# How much energy do four parallel spins save?

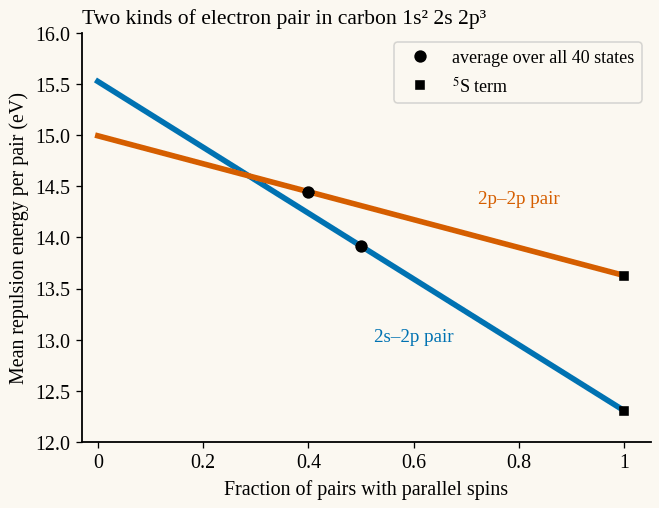

Put a carbon atom into an excited arrangement: one of its two 2s electrons is moved up, leaving one electron in 2s and three in 2p. These four outer electrons can combine their spins and orientations in 40 different ways. In the state labelled ⁵S, all four spins are parallel. How far does its energy lie below the average of all 40?

The graph has no axis for that, but it holds everything needed. It shows the calculated repulsion between two outer electrons, with the shapes of their clouds held fixed. Both lines slope downwards because electrons with parallel spins tend to keep apart, and so repel each other less.

The circles mark the average over all 40 states, and they sit at different places along the horizontal axis. For a 2s electron and a 2p electron, the spins are independent, so half the pairs are parallel. Two 2p electrons share one shell, which has six places, three for each spin. Once the first electron has taken one, five remain, and only two of them have the same spin as the first. That puts the circle on the orange line at two fifths.

In ⁵S every outer pair is parallel, so both squares stand at the right-hand edge. The orange pairs therefore have further to travel from circle to square than the blue ones.

Now count pairs. The single 2s electron forms three pairs with the 2p electrons, and the three 2p electrons form three pairs among themselves. Nothing else changes: with fixed clouds, the energy of motion, the pull of the nucleus and the repulsion involving the inner electrons are the same for ⁵S as for the average.

On the blue line, the circle is near 13.9 eV and the square near 12.3 eV. That saves 1.6 eV per pair, or 4.8 eV for three. Read the orange drop in the same way, multiply it by three and add it on. You should arrive at a little over 7 eV.

Compare the two contributions. The 2p electrons make the longer journey along the axis, yet about two thirds of the saving comes from the blue pairs, because their line is so much steeper. The lone 2s electron, by lining up with the other three, matters more than the alignment of the 2p electrons among themselves.

A real atom is less extreme, since its electrons can adjust in ways that this simple model forbids. The model puts the next level of this arrangement 5.7 eV above ⁵S; the measured gap is about 3.8 eV.